\section{Rayleigh scattering by a small particle and the sixth-power size law}

\subsection{Premises and conventions}

A homogeneous, isotropic, nonmagnetic sphere of radius $a$ and diameter $d=2a$ is centred at the origin in vacuum. SI units are used. All fields carry the time factor $e^{-i\omega t}$, and the real parts of the complex fields are the physical ones. The vacuum wavenumber is $k=\omega/c=2\pi/\lambda$. The relative permittivity $\varepsilon$ of the sphere at the frequency $\omega$ is either real and positive or has a positive imaginary part; with the chosen time factor the latter describes absorption. The case $\varepsilon=1$, in which nothing scatters, is left aside.

The incident field is a plane wave travelling along $z$ with a real polarisation unit vector $\hat{\mathbf e}$ perpendicular to $z$:
\begin{equation}
\mathbf E_{\rm inc}(\mathbf r)=\mathbf E_0e^{ikz},\qquad \mathbf E_0=E_0\hat{\mathbf e}.
\end{equation}
The calculation is carried to leading order in $ka\to0$ at fixed $\varepsilon$. The symbol $O(\cdot)$ contains constants that may depend on $\varepsilon$ but not on $a$ or $k$. Since $\varepsilon$ is fixed, $|\sqrt{\varepsilon}|ka$ also tends to zero, so the sphere is small compared with the wavelength inside it as well.

The derivation has three steps: the field inside the sphere, the wave radiated by the polarisation that this field produces, and the power carried by that wave.

\subsection{An integral equation for the field}

The polarisation is $\mathbf P=\varepsilon_0(\varepsilon-1)\mathbf E$ inside the sphere and zero outside. Eliminating the magnetic field from Maxwell's equations gives
\begin{equation}
\nabla\times\nabla\times\mathbf E-k^2\mathbf E=\frac{k^2}{\varepsilon_0}\mathbf P .
\label{eq:wave}
\end{equation}
The incident wave solves the same equation with $\mathbf P=0$. The scattered field $\mathbf E_s=\mathbf E-\mathbf E_{\rm inc}$ therefore satisfies \eqref{eq:wave} with the source $\mathbf P$, and it must be outgoing. Define
\begin{equation}
\mathbf A(\mathbf r)=\frac1{\varepsilon_0}\int_{r'<a} g(R)\,\mathbf P(\mathbf r')\,d^3r',\qquad
g(R)=\frac{e^{ikR}}{4\pi R},\qquad R=|\mathbf r-\mathbf r'| .
\end{equation}
Because $g$ is the outgoing Green function, $(\nabla^2+k^2)\mathbf A=-\mathbf P/\varepsilon_0$. The scattered field is
\begin{equation}
\mathbf E_s=k^2\mathbf A+\nabla(\nabla\cdot\mathbf A).
\label{eq:Es}
\end{equation}
To verify this, insert it into the left side of \eqref{eq:wave}. The curl of a gradient vanishes, and $\nabla\times\nabla\times\mathbf A=\nabla(\nabla\cdot\mathbf A)-\nabla^2\mathbf A$, so
\begin{equation}
\nabla\times\nabla\times\mathbf E_s-k^2\mathbf E_s
=-k^2(\nabla^2\mathbf A+k^2\mathbf A)=\frac{k^2}{\varepsilon_0}\mathbf P .
\end{equation}
For points inside the sphere, $\mathbf E=\mathbf E_{\rm inc}+\mathbf E_s$ is now an equation for the internal field alone.

\subsection{Reduction to a static problem}

Split the Green function into its static part and a remainder,
\begin{equation}
g(R)=\frac1{4\pi R}+w(R),\qquad
w(R)=\frac1{4\pi}\left(ik-\frac{k^2R}{2}+O(k^3R^2)\right).
\end{equation}
The constant term of $w$ has no derivatives. The second derivatives of $R$ are of order $1/R$, so those of $w$ are of order $k^2/R$ for points in the sphere. The term $k^2g$ is of the same order. The integral of $1/R$ over the sphere is at most $2\pi a^2$, its value at the centre. These contributions together form an integral operator $K$ whose norm, on square-integrable fields in the sphere, is $O((ka)^2)$.

For the static part, define
\begin{equation}
S\mathbf F=-\nabla\,\nabla\cdot\int_{r'<a}\frac{\mathbf F(\mathbf r')}{4\pi R}\,d^3r',\qquad r<a .
\end{equation}
The internal field then obeys
\begin{equation}
\left[1+(\varepsilon-1)S-K\right]\mathbf E=\mathbf E_{\rm inc}.
\label{eq:op}
\end{equation}
To show that the small operator $K$ may be dropped at leading order, the rest of the bracket must have a bounded inverse. Extend $\mathbf F$ by zero outside the sphere and take its Fourier transform $\tilde{\mathbf F}(\mathbf q)$. Convolution with $1/(4\pi R)$ divides by $q^2$, and $-\nabla\,\nabla\cdot$ becomes $\mathbf q\,(\mathbf q\cdot)$. Hence $S$ projects $\tilde{\mathbf F}$ orthogonally on the direction of $\mathbf q$ and then restricts the result to the sphere. It follows that $S$ is self-adjoint with spectrum in the interval $0\le s\le1$. On this interval
\begin{equation}
1+(\varepsilon-1)s=(1-s)+\varepsilon s
\end{equation}
has no zero: for real positive $\varepsilon$ it is positive, and for ${\rm Im}\,\varepsilon>0$ its imaginary part vanishes at $s=0$ alone, where the expression equals 1. The inverse of $1+(\varepsilon-1)S$ therefore exists and is bounded, with a bound that does not depend on $a$, because $S$ is unchanged when all lengths are rescaled.

Inside the sphere $|e^{ikz}-1|\le ka$, so $\mathbf E_{\rm inc}$ differs from $\mathbf E_0$ by $O(ka)$. Equation \eqref{eq:op} thus gives $\mathbf E=\mathbf F_0+O(ka)$ in the mean-square sense, where $\mathbf F_0$ is the unique solution of
\begin{equation}
\mathbf F_0+(\varepsilon-1)S\mathbf F_0=\mathbf E_0 .
\label{eq:static}
\end{equation}

\subsection{The internal field and the dipole moment}

A uniform trial field $\mathbf F_0$ requires the integral of $1/(4\pi R)$ over the sphere. By Newton's shell theorem, a shell of radius $s$ and thickness $ds$ contributes $s^2ds/r$ if $s<r$ and $s\,ds$ if $s>r$. For $r<a$ the sum of the shells is
\begin{equation}
\phi(r)=\frac1r\int_0^r s^2ds+\int_r^a s\,ds
=\frac{r^2}{3}+\frac{a^2-r^2}{2}=\frac{a^2}{2}-\frac{r^2}{6}.
\end{equation}
Its gradient is $-\mathbf r/3$. Therefore
\begin{equation}
S\mathbf F_0=-\nabla(\mathbf F_0\cdot\nabla\phi)
=\nabla\left(\frac{\mathbf F_0\cdot\mathbf r}{3}\right)=\frac{\mathbf F_0}{3}.
\end{equation}
The result is uniform, so the trial field solves \eqref{eq:static} if $\mathbf F_0[1+(\varepsilon-1)/3]=\mathbf E_0$, that is,
\begin{equation}
\mathbf F_0=\frac{3}{\varepsilon+2}\,\mathbf E_0 .
\label{eq:inside}
\end{equation}
Since the solution is unique, this is the internal field at leading order. Multiplication by $\varepsilon_0(\varepsilon-1)$ and by the volume $4\pi a^3/3$ gives the dipole moment
\begin{equation}
\mathbf p=4\pi\varepsilon_0a^3\beta\,\mathbf E_0,\qquad
\beta=\frac{\varepsilon-1}{\varepsilon+2}.
\label{eq:p}
\end{equation}
The factor $\beta$ is dimensionless and independent of the radius. The dipole moment is therefore proportional to the volume of the particle.

\subsection{The scattered wave}

Let $\mathbf r=r\mathbf n$ with $|\mathbf n|=1$, and let $r\to\infty$ at fixed $k$ and $a$. Then $R=r-\mathbf n\cdot\mathbf r'+O(a^2/r)$, and
\begin{equation}
g(R)\to\frac{e^{ikr}}{4\pi r}\,e^{-ik\mathbf n\cdot\mathbf r'} .
\end{equation}
The phase factor under the integral is $1+O(ka)$, so at leading order $\mathbf A=\mathbf p\,e^{ikr}/(4\pi\varepsilon_0r)$. At order $1/r$ each derivative acts on $e^{ikr}$ and gives a factor $ik\mathbf n$. Equation \eqref{eq:Es} becomes
\begin{equation}
\mathbf E_s=\frac{k^2e^{ikr}}{4\pi\varepsilon_0r}
\left[\mathbf p-\mathbf n(\mathbf n\cdot\mathbf p)\right]
=k^2a^3\beta\,\frac{e^{ikr}}{r}
\left[\mathbf E_0-\mathbf n(\mathbf n\cdot\mathbf E_0)\right].
\label{eq:far}
\end{equation}
The bracket is the part of $\mathbf E_0$ transverse to the direction of observation.

\subsection{The cross-section}

In the far zone Faraday's law gives $\mathbf H_s=\mathbf n\times\mathbf E_s/(\mu_0c)$. The time-averaged energy flux of the scattered wave is thus $|\mathbf E_s|^2/(2\mu_0c)$ along $\mathbf n$, and the incident irradiance is $I_0=|E_0|^2/(2\mu_0c)$. The differential cross-section is the scattered power per unit solid angle divided by $I_0$:
\begin{equation}
\frac{dC}{d\Omega}=\frac{r^2|\mathbf E_s|^2}{|E_0|^2}
=k^4a^6|\beta|^2\left[1-(\mathbf n\cdot\hat{\mathbf e})^2\right].
\label{eq:diff}
\end{equation}
With $\gamma$ the angle between $\mathbf n$ and $\hat{\mathbf e}$, the bracket is $\sin^2\gamma$, and
\begin{equation}
\int\sin^2\gamma\,d\Omega=2\pi\int_0^\pi\sin^3\gamma\,d\gamma=\frac{8\pi}{3}.
\end{equation}
The total scattering cross-section is therefore
\begin{equation}
C=\frac{8\pi}{3}\,k^4a^6\left|\frac{\varepsilon-1}{\varepsilon+2}\right|^2
=\frac{2\pi^5}{3}\,\frac{d^6}{\lambda^4}\left|\frac{\varepsilon-1}{\varepsilon+2}\right|^2 .
\label{eq:C}
\end{equation}
The second form follows from $k=2\pi/\lambda$ and $a=d/2$. The value of $C$ does not depend on $\hat{\mathbf e}$, so it also holds for unpolarised light.

\subsection{The size law for a detected signal}

A detector receives the light scattered into a fixed set of directions. Let this set be a cone of half-angle $\alpha$ around an axis perpendicular to $\hat{\mathbf e}$. With polar angle $\theta$ measured from the cone axis and azimuth $\varphi$ measured from $\hat{\mathbf e}$, $\mathbf n\cdot\hat{\mathbf e}=\sin\theta\cos\varphi$. The azimuthal integral of $1-\sin^2\theta\cos^2\varphi$ is $2\pi-\pi\sin^2\theta=\pi(1+\cos^2\theta)$. Integration over $\theta$ from 0 to $\alpha$ and division by $8\pi/3$ give the collected fraction
\begin{equation}
\eta=\frac{4-3\cos\alpha-\cos^3\alpha}{8}.
\label{eq:eta}
\end{equation}
It equals 1 for $\alpha=\pi$ and $1/2$ for $\alpha=\pi/2$. The collected power is
\begin{equation}
W=\eta I_0C .
\end{equation}
Since $\eta$ does not contain $d$, the signal at fixed irradiance, wavelength and permittivity is proportional to $d^6$. The field amplitude is proportional to the volume, hence to $d^3$, and the power to the square of the amplitude. Halving the diameter divides the signal by $2^6=64$.

For two wavelengths, with the permittivity factors $\beta_1$ and $\beta_2$ at the respective frequencies, \eqref{eq:C} gives
\begin{equation}
\frac{C(\lambda_1)}{C(\lambda_2)}=\left(\frac{\lambda_2}{\lambda_1}\right)^4
\frac{|\beta_1|^2}{|\beta_2|^2}.
\end{equation}
The factor $\lambda^{-4}$ is thus the whole wavelength dependence if $|\beta|$ is the same at both wavelengths.

The size law also converts an uncertainty of the signal into one of the diameter. Differentiating $\ln W=6\ln d+{\rm const}$ gives $\delta d/d=\delta W/(6W)$ for small changes. If the detector counts photons with Poisson statistics and mean $N$, the relative standard deviation of the count is $1/\sqrt N$. To first order in this fluctuation, with all other factors known,
\begin{equation}
\frac{\delta d}{d}=\frac{1}{6\sqrt N}.
\label{eq:dd}
\end{equation}

\subsection{A check from the electric-dipole partial wave}

Mie's solution for a homogeneous nonmagnetic sphere expands the scattered field in partial waves at any value of $x=ka$. With $m=\sqrt\varepsilon$, its electric-dipole term contributes
\begin{equation}
C_1=\frac{6\pi}{k^2}|a_1|^2,\qquad
a_1=\frac{m\psi(mx)\psi'(x)-\psi(x)\psi'(mx)}{m\psi(mx)\xi'(x)-\xi(x)\psi'(mx)},
\label{eq:mie}
\end{equation}
where
\begin{equation}
\psi(z)=\frac{\sin z}{z}-\cos z,\qquad \xi(z)=-e^{iz}\left(1+\frac iz\right),
\end{equation}
and a prime denotes the derivative with respect to the argument. For small $z$, $\psi\simeq z^2/3$, $\psi'\simeq2z/3$, $\xi\simeq-i/z$ and $\xi'\simeq i/z^2$. The numerator of $a_1$ becomes $2mx^3(m^2-1)/9$ and the denominator $im(m^2+2)/3$. Hence
\begin{equation}
a_1\simeq-\frac{2i}{3}\,x^3\,\frac{\varepsilon-1}{\varepsilon+2},
\end{equation}
and $C_1$ reduces to \eqref{eq:C}. At finite $x$, the difference between $C_1$ and $C$ measures the change of the electric-dipole contribution beyond leading order.

\subsection{Numerical illustration: a metal particle in green light}

Take a model metal sphere of diameter 20 nm in vacuum, illuminated at a wavelength of 532 nm. Its permittivity at this wavelength is assumed to have real part $-$6 and imaginary part 6. The results below belong to this model.

The size parameter is $ka=$ 0.118, and $|\sqrt\varepsilon|ka=$ 0.344. The permittivity factor is $|\beta|^2=$ 1.63. Equation \eqref{eq:C} gives
\begin{equation}
C=\text{0.266 nm}^2 .
\end{equation}
The geometric area $\pi a^2$ is 314 nm$^2$, so the ratio $C/(\pi a^2)$ is 8.48 × 10⁻⁴. The electric-dipole term \eqref{eq:mie}, evaluated at the same $ka$, is 0.272 nm$^2$, which is larger than $C$ by 2.1 percent.

The reduction of the electric-dipole term $C_1$ to the sixth-power law \eqref{eq:C} for small $x$ is shown in the plot of both cross-sections against the diameter, with the wavelength fixed at 532 nm and the real and imaginary parts of the permittivity at $-$6 and 6. For small spheres the two curves run together along the straight line of slope 6, while at the largest diameters shown $C_1$ lies far below that line.

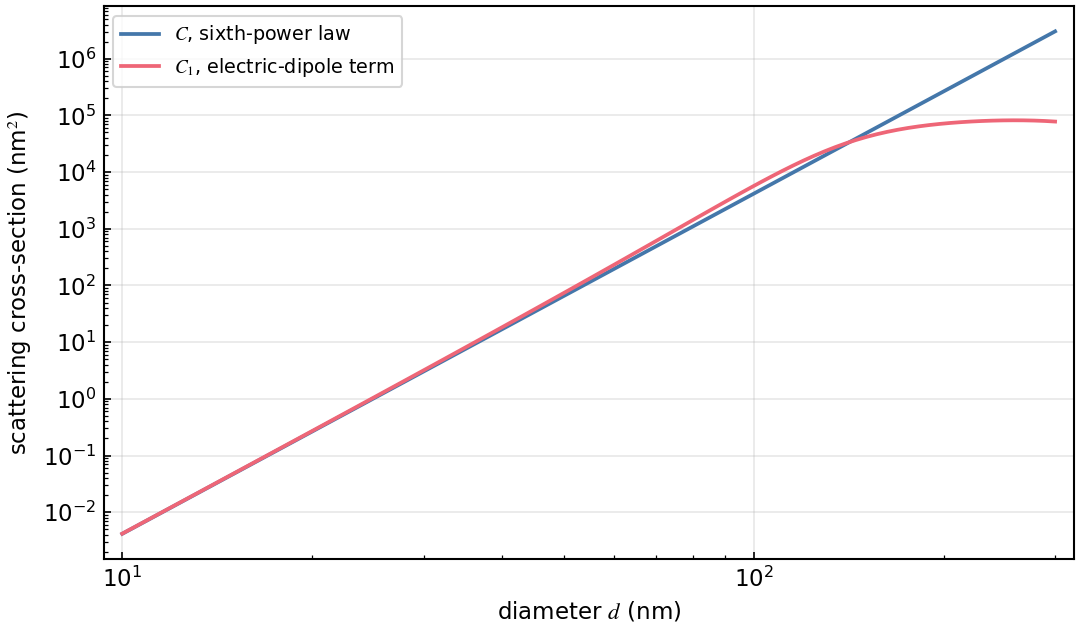

Let a beam of power 0.1 W fill a square spot of side 10 µm uniformly, and let the particle cross the spot parallel to a side at 10 m/s. The collection cone has a half-angle of 60 degrees, and its axis is perpendicular to both the beam and its polarisation. The detector is taken to count every collected photon. Equation \eqref{eq:eta} gives $\eta=$ 0.297. With the crossing time $t$ and the photon energy $hc/\lambda$, the mean count is
\begin{equation}
N=\frac{\eta I_0C\,t\,\lambda}{hc}=\text{212} .
\end{equation}
By \eqref{eq:dd}, the counting fluctuation corresponds to a relative standard deviation of the diameter of 1.1 percent. A sphere of half the diameter and the same permittivity yields a mean count of 3.31 under the same conditions, smaller by the factor 64 of the sixth-power law.